# Solution key: drain noise of a gated n-Si resistor bar

**Question.** An n-Si bar of uniform doping and cross-section has length $L$ = 5000 nm, width $W$ = 1000 nm, thickness $t$ = 50 nm and donor density $N$ = 10¹⁷ cm$^{-3}$. One face carries a gate, held at flat band relative to the grounded end $x=0$. The drain end $x=L$ is at $V_D$ = 0.3 V, and $T$ = 300 K. Find the short-circuit drain current noise $S_I$.

**Model.** The mobility $\mu$ = 800 cm$^2$/(V s) and the gate capacitance per area $C_g$ = 0.003 F/m$^2$ are assumed constants. The relative permittivity of Si is 11.7 (compiled value, Ioffe Institute). Donors are fully ionised, holes are left out, and the gate depletes a layer of thickness $w=ut$ with a sharp edge. The rest conducts with $n=N$ and area $A=Wt(1-u)$. In the gradual-channel approximation

$$V=V_a u+V_b u^2,\qquad V_a=\frac{qNt}{C_g},\qquad V_b=\frac{qNt^2}{2\varepsilon},$$

$$g=q\mu nA=g_0(1-u),\qquad g_0=q\mu NWt .$$

Here $q>0$, and $I=g\,dV/dx$ is counted positive from drain to source. Spectral densities are one-sided, at frequencies low enough for charge storage to be left out. A local noise current $h(x,t)$ adds to $I$. Since $\delta g=(dg/dV)\,\delta V$, linearisation gives

$$\delta I=\frac{\partial}{\partial x}(g\,\delta V)+h,\qquad S_h(x,x')=4q^2DnA\,\delta(x-x'). \tag{1}$$

With the Einstein relation $D=kT\mu/q$, the strength is $4q^2DnA=4kTg$.

## Wrong attempt

**This attempt is wrong.**

1. The open-circuit voltage noise is $S_V=\dfrac{4kT}{g(L)^2}\displaystyle\int_0^L g\,dx$.
2. The bar has conductance $g_{d0}=g_0/L$, so $S_I=g_{d0}^2S_V$.
3. The numbers are $S_V$ = 1.21 × 10⁻¹⁴ V$^2$/Hz and $g_{d0}$ = 1.28 × 10⁻⁵ S, which give $S_I$ = 1.99 × 10⁻²⁴ A$^2$/Hz.

## Symptom

Fix the drain voltage, so that $\delta V=0$ at both ends, and integrate (1) over the bar. The gradient term vanishes and $L\,\delta I=\int_0^L h\,dx$. Because $g\le g_0$,

$$S_I=\frac{4kT}{L^2}\int_0^L g\,dx\le 4kTg_{d0}.$$

This bound is 2.12 × 10⁻²⁵ A$^2$/Hz, and the attempt exceeds it. Its answer also diverges at pinch-off, where $g(L)\to0$, although the bound stays finite.

## Faulty line

Line 2 is at fault. The small-signal conductance that links $\delta V_D$ to $\delta I$ belongs to the bias point at which $S_V$ was found. It is $g_{ds}=dI/dV_D$, not its value $g_{d0}$ at $V_D=0$.

## Mended derivation

**Impedance field.** Keep the external drain current fixed and inject a small current $i$ at $x$, with its return at the grounded end. The extra current $i$ flows only between $0$ and $x$. Integrating $\partial(g\,\delta V)/\partial x'=i$ over that part, and zero over the rest, gives $g(L)\,\delta V_D=ix$. Hence

$$Z(x)=\frac{x}{g(L)},\qquad \left|\frac{dZ}{dx}\right|=\frac1{g(L)},$$

$$S_V=\int_0^L\left|\frac{dZ}{dx}\right|^2 4q^2DnA\,dx=\frac{4kT}{g(L)^2}\int_0^L g\,dx .$$

Line 1 therefore stands.

**Conductance.** Integrating $I\,dx=g\,dV$ gives $IL=\int_0^{V_D}g\,dV$, so $g_{ds}=g(L)/L$.

**Conversion.** The factors $g(L)^2$ cancel. For $I>0$, $dx=g\,dV/I$ then gives the Klaassen–Prins formula:

$$\boxed{S_I=g_{ds}^2S_V=\frac{4kT}{L^2}\int_0^L g\,dx=\frac{4kT}{L^2I}\int_0^{V_D}g^2\,dV}$$

**Evaluation.** Let $u_D$ be the value of $u$ at the drain. With $dV=(V_a+2V_bu)\,du$,

$$J_1=\int_0^{V_D}\frac{g}{g_0}\,dV=V_a\left(u_D-\frac{u_D^2}{2}\right)+V_b\left(u_D^2-\frac{2u_D^3}{3}\right),$$

$$J_2=\int_0^{V_D}\frac{g^2}{g_0^2}\,dV=V_a\left(u_D-u_D^2+\frac{u_D^3}{3}\right)+V_b\left(u_D^2-\frac{4u_D^3}{3}+\frac{u_D^4}{2}\right).$$

Since $I=g_0J_1/L$,

$$S_I=4kTg_{d0}\,\frac{J_2}{J_1}.$$

At pinch-off, $u_D\to1$ and

$$\frac{J_2}{J_1}\to\frac{2V_a+V_b}{3V_a+2V_b}.$$

Thus $S_I$ stays finite while $S_V=S_I/g_{ds}^2$ diverges.

For this bar $V_a$ = 0.267 V and $V_b$ = 0.193 V. The positive root of $V_au_D+V_bu_D^2=V_D$ is $u_D$ = 0.734, so $g_{ds}$ = 3.41 × 10⁻⁶ S and $J_2/J_1$ = 0.664. The model's answer is

**$S_I$ = 1.41 × 10⁻²⁵ A$^2$/Hz.**

## Size of the error

$$\frac{S_I^{\text{wrong}}}{S_I}=\left(\frac{g_{d0}}{g_{ds}}\right)^2=\frac1{(1-u_D)^2}$$

The wrong answer is too large by a factor of 14.1. If the gate is removed and the whole bar conducts, $u=0$ everywhere and $g_{ds}=g_{d0}$. The factor is then 1: the slip leaves the answer $4kTg_0/L$ unchanged and goes unseen.

The plot below shows both answers for the gated bar against $V_D$, with $T$ = 300 K and the bar's dimensions, doping, mobility and gate capacitance held at the values above. They meet at the bound $4kTg_{d0}$ as $V_D\to0$. With rising $V_D$ the mended result falls moderately below the bound, while the wrong one climbs ever more steeply above it.

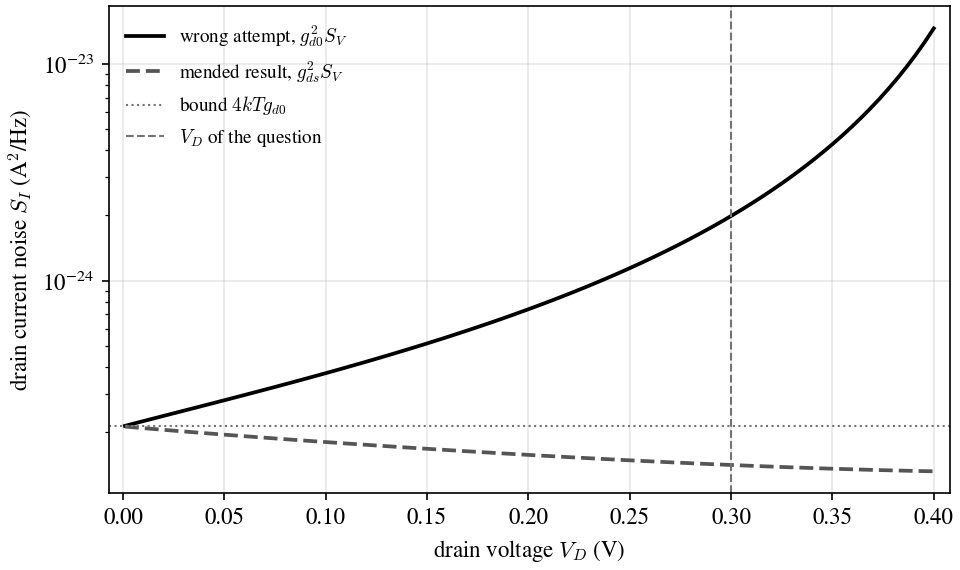

